# Quadratic gain from wordline strapping

A wordline is a resistive conductor that charges the gates of a row of memory cells. A strap is a second conductor that runs beside it and feeds it through contacts. We derive how the delay of the slowest point of the wordline depends on the number of contacts. At each prompt marked **Predict**, write down an answer before reading on.

## 1. Premises and conventions

**P1. Uniform line.** The wordline has length $L$, total resistance $R$ and total capacitance $C$. Both are spread evenly, so the values per unit length are $r=R/L$ and $c=C/L$. The capacitance includes the cell gates and is taken to conductors held at zero potential. Neither $r$ nor $c$ depends on voltage or time. The line has no inductance and no leakage.

**P2. Geometry.** Contacts are points. A cut between two segments has zero width and passes no current, and no current leaves a free end of the line.

**P3. Ideal feed.** The source, the strap and the contacts have zero resistance, so every contact is at the source voltage. Section 7 replaces this premise by finite resistances.

**P4. Step input.** The line is at zero potential for $t<0$. At $t=0$ the source steps to $V_0$ and stays there.

We compare two arrangements. In **end drive**, the uncut line is fed at one end. In **strapped drive**, it is cut into $n$ equal segments, and each is fed at its centre. The case $n=1$ is an uncut line with a single central contact.

An **arm** is a stretch of line that runs from a contact to a free end or a cut, and that far end is its **tip**. The length of an arm is $\ell$. The coordinate $s$ runs from $s=0$ at the contact to $s=\ell$ at the tip, and the current $i$ is positive towards the tip. The voltage is $v$, and the normalised voltage is $u=v/V_0$.

The **Elmore delay** of a point is the first moment in time of its impulse response, which is the time derivative of its step response:

$$T=\int_0^\infty t\,\frac{\partial u}{\partial t}\,dt. \tag{1}$$

The **worst delay** of an arrangement is the largest $T$ anywhere on the wordline.

## 2. The equation of one arm

Consider a slice of an arm between $s$ and $s+ds$. It has resistance $r\,ds$ and capacitance $c\,ds$.

> **Predict.** Ohm's law relates the voltage across the slice to the current through it. Charge conservation relates the current lost in the slice to its rate of charging. What equation remains when the current is eliminated?

The voltage falls by $i\,r\,ds$ across the slice, and the current falls by the charging current $c\,ds\,\partial v/\partial t$. Therefore

$$\frac{\partial v}{\partial s}=-r\,i,\qquad \frac{\partial i}{\partial s}=-c\,\frac{\partial v}{\partial t}. \tag{2}$$

Differentiate the first equation with respect to $s$, insert the second, and divide by $V_0$. The two minus signs cancel and leave a diffusion equation:

$$\frac{\partial^2u}{\partial s^2}=rc\,\frac{\partial u}{\partial t}. \tag{3}$$

By P3 and P4 the contact is at $V_0$ for $t>0$. By P2 the current vanishes at the tip, so the first of equations (2) makes the voltage slope vanish there. By P4 the arm starts uncharged. The three conditions are

$$u(0,t)=1,\qquad \frac{\partial u}{\partial s}(\ell,t)=0,\qquad u(s,0)=0\quad(s>0). \tag{4}$$

> **Predict.** Which combination of $r$, $c$ and $\ell$ has the dimension of time? What happens to it when the arm is halved?

The arm has resistance $r\ell$ and capacitance $c\ell$, and their product is a time. Define

$$\tau=rc\,\ell^2,\qquad \xi=\frac{s}{\ell},\qquad \theta=\frac{t}{\tau}. \tag{5}$$

The left side of (3) becomes $\ell^{-2}\,\partial^2u/\partial\xi^2$, and the right side becomes $\ell^{-2}\,\partial u/\partial\theta$. Hence

$$\frac{\partial^2u}{\partial\xi^2}=\frac{\partial u}{\partial\theta},\qquad 0<\xi<1.$$

No parameter remains in this equation or in its conditions. All ideally fed arms therefore share one response $u(\xi,\theta)$, and halving an arm divides its time scale $\tau$ by 4.

## 3. The step response

The integral (1) extends to infinite time, so we need to know how the arm settles. Work with the deficit $y=1-u$. It obeys the same diffusion equation, vanishes at $\xi=0$, has zero slope at $\xi=1$, and starts from the value 1.

> **Predict.** Which sine waves vanish at the contact and are flat at the tip?

A separated solution that vanishes at $\xi=0$ has the form $\sin(\kappa\xi)\,e^{-\kappa^2\theta}$. Zero slope at $\xi=1$ requires $\cos\kappa=0$, so the arm holds an odd number of quarter wavelengths:

$$\kappa_k=\frac{(2k+1)\pi}{2},\qquad k=0,1,2,\dots$$

By the Sturm–Liouville theorem these sines form a complete orthogonal set on $0\le\xi\le1$. The square of each integrates to $1/2$. The coefficients of the initial deficit $y=1$ are therefore

$$2\int_0^1\sin(\kappa_k\xi)\,d\xi=\frac{2(1-\cos\kappa_k)}{\kappa_k}=\frac{2}{\kappa_k},$$

and the response is

$$1-u=\sum_{k=0}^{\infty}\frac{2}{\kappa_k}\,\sin(\kappa_k\xi)\,e^{-\kappa_k^2\theta}. \tag{6}$$

Every term decays exponentially, and the slowest has the time constant $4\tau/\pi^2$. Thus $u\to1$ and $t(1-u)\to0$ at long times.

The response also never falls. The maximum principle for the diffusion equation gives $u\ge0$. For any time shift $\Delta>0$, the difference $u(s,t+\Delta)-u(s,t)$ then starts non-negative, obeys (3), vanishes at the contact and is flat at the tip. By the same principle it stays non-negative. So $\partial u/\partial t$ is a non-negative function of unit area, and $T$ is the mean time of that distribution.

## 4. The Elmore delay of one arm

Write $\partial u/\partial t=-\partial(1-u)/\partial t$ in (1) and integrate by parts:

$$T=\Big[-t(1-u)\Big]_0^\infty+\int_0^\infty(1-u)\,dt=\int_0^\infty(1-u)\,dt. \tag{7}$$

The boundary term vanishes at $t=0$ through the factor $t$, and at infinity through the exponential decay. The Elmore delay is thus the area between the final level and the step response.

> **Predict.** Two points $a$ and $b$ are joined by a resistance $R_{ab}$, and all the charge that reaches the line beyond $b$ passes through it. Can you find $T_b-T_a$ without knowing the current as a function of time?

Subtract (7) for the two points and use Ohm's law, $v_a-v_b=R_{ab}\,i$:

$$T_b-T_a=\frac{1}{V_0}\int_0^\infty(v_a-v_b)\,dt=\frac{R_{ab}}{V_0}\int_0^\infty i\,dt.$$

The last integral is the total charge that passes through the resistance. The capacitance $C_{\rm down}$ downstream of it starts at zero and ends at $V_0$, and no charge leaks away. That charge is therefore $C_{\rm down}V_0$, which gives the **charge rule**

$$T_b-T_a=R_{ab}\,C_{\rm down}. \tag{8}$$

Apply the rule to the slice at $s$. Its resistance is $r\,ds$, and the capacitance beyond it is $c(\ell-s)$, so

$$\frac{dT}{ds}=rc\,(\ell-s).$$

Integration from the contact gives

$$T(s)=T(0)+rc\left(\ell s-\frac{s^2}{2}\right). \tag{9}$$

Under P3 the contact follows the step at once, so $T(0)=0$.

> **Predict.** Where is the delay largest? Is its value there the full product of the arm's resistance and capacitance?

The slope $rc(\ell-s)$ is positive up to the tip, so the tip has the largest delay:

$$T_{\rm tip}=\frac{rc\,\ell^2}{2}=\frac{\tau}{2}. \tag{10}$$

The factor $1/2$ arises because the downstream capacitance falls linearly from $c\ell$ to zero along the arm, so its average is $c\ell/2$.

The series (6) gives a second route. At the tip $\sin\kappa_k=(-1)^k$, and the time integral of the $k$th exponential is $\tau/\kappa_k^2$. With the known sum $\sum_{k\ge0}(-1)^k/(2k+1)^3=\pi^3/32$, equation (7) becomes

$$T_{\rm tip}=\tau\sum_{k=0}^\infty\frac{2(-1)^k}{\kappa_k^3}=\frac{16\tau}{\pi^3}\cdot\frac{\pi^3}{32}=\frac{\tau}{2},$$

in agreement with (10).

## 5. From one arm to the strapped line

In end drive the whole line is one arm, with $\ell=L$. Since $rcL^2=RC$,

$$T_{\rm end}=\frac{RC}{2}. \tag{11}$$

> **Predict.** Move the contact to the middle. The longest path now has half the resistance, while the source still charges the whole of $C$. Does the worst delay fall by a factor of 2 or of 4?

The contact holds the midpoint at $V_0$ whatever current either side draws. Each half therefore obeys (3) and (4) by itself and is an arm of length $L/2$. The charge for the left half never passes through the resistance of the right half. Each arm has resistance $R/2$ and capacitance $C/2$, so

$$T_1=\frac12\cdot\frac R2\cdot\frac C2=\frac{RC}{8}.$$

The worst delay falls by a factor of 4.

> **Predict.** With $n$ equal segments fed at their centres, how many arms are there, and how long is each?

Each segment has length $L/n$ and consists of two arms. There are $2n$ arms, each of length $\ell=L/(2n)$, resistance $R/(2n)$ and capacitance $C/(2n)$. By P3 all contacts step together, and by P2 no current crosses a cut. Every arm thus obeys (3) and (4), and all tips share the delay (10):

$$\boxed{\,T_n=\frac12\cdot\frac{R}{2n}\cdot\frac{C}{2n}=\frac{RC}{8n^2},\qquad \frac{T_{\rm end}}{T_n}=4n^2\,} \tag{12}$$

This is the quadratic gain, valid under P1 to P4. One factor $2n$ comes from the smaller resistance between a contact and a tip. The other comes from the smaller capacitance charged through that resistance.

> **Predict.** Could unequal segments, or contacts away from the centres, give a smaller worst delay with the same $n$ contacts?

Take any $n$ segments with one contact each. They form $2n$ arms whose lengths add up to $L$, where a contact at the end of a segment counts as making an arm of zero length. The longest arm is at least as long as the average, $L/(2n)$, and equality requires all arms to be equal. By (10) the longest arm sets the worst delay. Equal segments fed at their centres therefore give the minimum.

For a single contact displaced by $\delta$ from the middle, the longer arm has length $L/2+|\delta|$. The worst delay is then

$$T_1(\delta)=\frac{RC}{8}\left(1+\frac{2|\delta|}{L}\right)^2,$$

which returns to (11) when the contact reaches an end, at $|\delta|=L/2$.

## 6. The time to reach a threshold

Let $t_f$ be the time at which a tip reaches a fraction $f$ of $V_0$, with $0<f<1$.

> **Predict.** Does $t_f$ also fall by the factor $4n^2$, or does its gain depend on $f$?

Put $\xi=1$ in (6). The tip crosses the level $f$ at the scaled time $\theta_f$ that solves

$$1-\frac4\pi\sum_{k=0}^\infty\frac{(-1)^k}{2k+1}\exp\!\left[-\frac{(2k+1)^2\pi^2\theta_f}{4}\right]=f. \tag{13}$$

This equation contains no $r$, $c$ or $\ell$. By (5) the crossing time is $t_f=\theta_f\,rc\,\ell^2$, so

$$t_f^{\rm end}=\theta_f\,RC,\qquad t_f^{(n)}=\theta_f\,\frac{RC}{4n^2}. \tag{14}$$

The gain is $4n^2$ for every threshold, because strapping compresses the whole tip waveform in time by that factor.

Solving (13) with the terms $k=0$ to $10$ gives $\theta_f$ = 0.379 for $f=1/2$, and $\theta_f$ = 1.03 for $f$ = 0.9. The Elmore delay corresponds to $\theta=1/2$, which lies between these two crossings.

## 7. How low the strap resistance has to be

Now replace P3 by a feed with resistance. The source drives the strap through a resistance $R_d$ at the end $x=0$, where $x$ is distance along the wordline. The strap has resistance $R_s/L$ per unit length and no capacitance of its own. Each contact has resistance $R_c$. The contacts lie at

$$x_j=\left(j-\tfrac12\right)\frac Ln,\qquad j=1,\dots,n.$$

Because the segments are isolated, a single path leads from the source to each point. The network is passive and has no leakage, so every point relaxes to $V_0$ through decaying exponential modes. These are the conditions used for (7) and (8), so we can add the delays of successive resistances along a path.

Each piece of strap adds to the delay, and all segments are alike. The worst delay therefore belongs to the tips of the last segment.

> **Predict.** Driver, strap, contact and arm lie in series on the path to such a tip. What capacitance is downstream of each? Does the strap's share rise or fall with $n$?

**Driver.** All of $C$ is downstream, so the driver adds $R_dC$.

**Strap.** The piece before the first contact has resistance $R_s/(2n)$ and carries the charge for all of $C$. The piece between contacts $j$ and $j+1$ has resistance $R_s/n$ and carries the charge for the remaining $n-j$ segments, whose capacitance is $(n-j)C/n$. Since $\sum_{j=1}^{n-1}(n-j)=n(n-1)/2$, the strap adds

$$\frac{R_sC}{2n}+\frac{R_sC}{n^2}\cdot\frac{n(n-1)}{2}=\frac{R_sC}{2}.$$

Its share is independent of $n$.

**Contact.** The last contact feeds one segment, so it adds $R_cC/n$.

**Arm.** By (9) the delay grows by $RC/(8n^2)$ from the contact to the tip, whatever the value of $T(0)$.

The sum of the four shares is

$$T_n'=R_dC+\frac{R_sC}{2}+\frac{R_cC}{n}+\frac{RC}{8n^2}. \tag{15}$$

Factoring out the ideal delay gives

$$T_n'=\frac{RC}{8n^2}\,(1+\varepsilon),\qquad \varepsilon=\frac{8n^2R_d+4n^2R_s+8nR_c}{R}. \tag{16}$$

The number $\varepsilon$ is the fractional excess over (12). A feed has low resistance, in the sense that (12) requires, when $\varepsilon\ll1$. For the strap this means $R_s\ll R/(4n^2)$, a condition that tightens as contacts are added. At fixed resistances and $n\to\infty$, the delay (15) tends to the floor $(R_d+R_s/2)\,C$.

End drive through the same driver and one contact needs no strap. Both resistances have all of $C$ downstream, so

$$T_{\rm end}'=(R_d+R_c)\,C+\frac{RC}{2}. \tag{17}$$

## 8. Illustration: a polycide wordline with one central contact

Model a polycide wordline as a silicide layer on a polysilicon layer, both of width $w$. The two layers share one potential at each position, so their sheet conductances add. The line serves $N$ cells at pitch $p$, and each cell contributes a capacitance $C_{\rm cell}$ that includes its share of the wiring. All values in the following table are assumed, and the results belong to this model.

| Parameter | Assumed value |
|---|---|
| Polysilicon sheet resistance $\rho_p$ | 200 Ω per square |
| Silicide sheet resistance $\rho_m$ | 10 Ω per square |
| Width $w$ | 0.25 µm |
| Number of cells $N$ | 1000 |
| Cell pitch $p$ | 0.5 µm |
| Capacitance per cell $C_{\rm cell}$ | 0.2 fF |
| Driver resistance $R_d$ | 500 Ω |
| Strap resistance $R_s$ for a length $L$ | 200 Ω |
| Contact resistance $R_c$ | 50 Ω |

The sheet resistance of the stack and the totals of the line are

$$\rho=\frac{\rho_p\rho_m}{\rho_p+\rho_m},\qquad L=Np,\qquad R=\rho\,\frac Lw,\qquad C=NC_{\rm cell}.$$

These give $\rho$ = 9.52 Ω per square, $L$ = 500 µm, $R$ = 1.90 × 10⁴ Ω and $C$ = 200 fF. The product $RC$ is 3.81 ns.

> **Predict.** With an ideal feed, what are the worst delays for end drive and for one central contact? Which entries in a comparison should differ by a factor of 2, and which by a factor of 4?

The arm length is halved, and every time is divided by 4. Equations (11), (12) and (14) with $n=1$ give:

| Ideal feed | End drive | Central contact |
|---|---|---|
| Arm length (µm) | 500 | 250 |
| Worst Elmore delay (ns) | 1.90 | 0.476 |
| Tip reaches $V_0/2$ (ns) | 1.44 | 0.361 |
| Tip reaches 0.9 $V_0$ (ns) | 3.93 | 0.982 |

> **Predict.** Now include the driver, strap and contact resistances. Does the gain stay at 4, and which of the three adds the most delay?

For the central contact, (15) adds 0.100 ns for the driver, 0.0200 ns for the strap and 0.0100 ns for the contact. The driver's share is the largest of the three. The excess in (16) is $\varepsilon$ = 0.273, and the worst delay becomes 0.606 ns.

For end drive, (17) gives 2.01 ns. Moving the contact to the centre divides the wordline's own term by 4, leaves the driver and contact terms unchanged, and adds the strap term. The gain of this model wordline is therefore 3.32 with the resistive feed, against 4 with the ideal feed.

Compared with the ideal delay (12), which keeps falling as $1/n^2$, the delay (15) with the resistive feed levels off as contacts are added, towards the floor $(R_d+R_s/2)\,C$ = 0.120 ns. The plot shows both on logarithmic axes for the assumed values of this wordline, with the whole number $n$ drawn as continuous. The ideal delay drops below the floor near $n$ = 2; beyond that the feed dominates, and no number of contacts raises the gain over end drive (17) above 16.8.

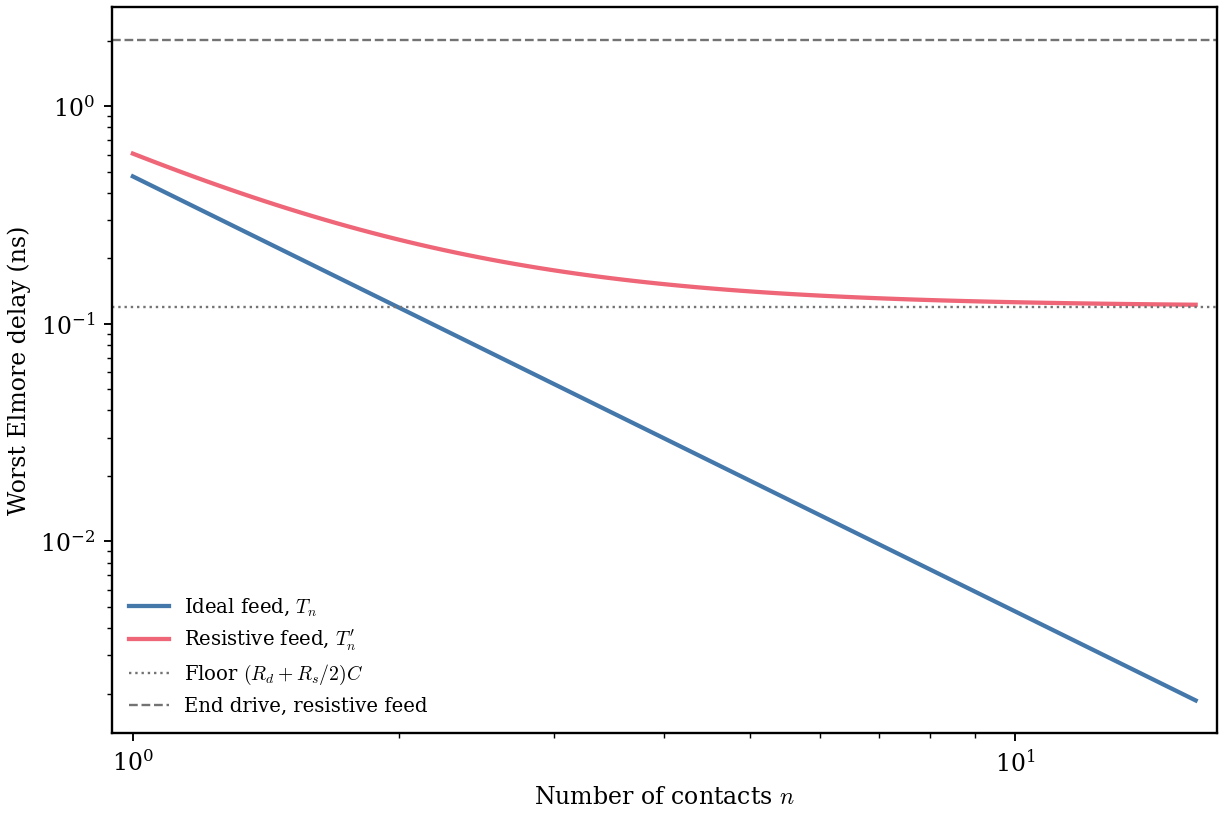

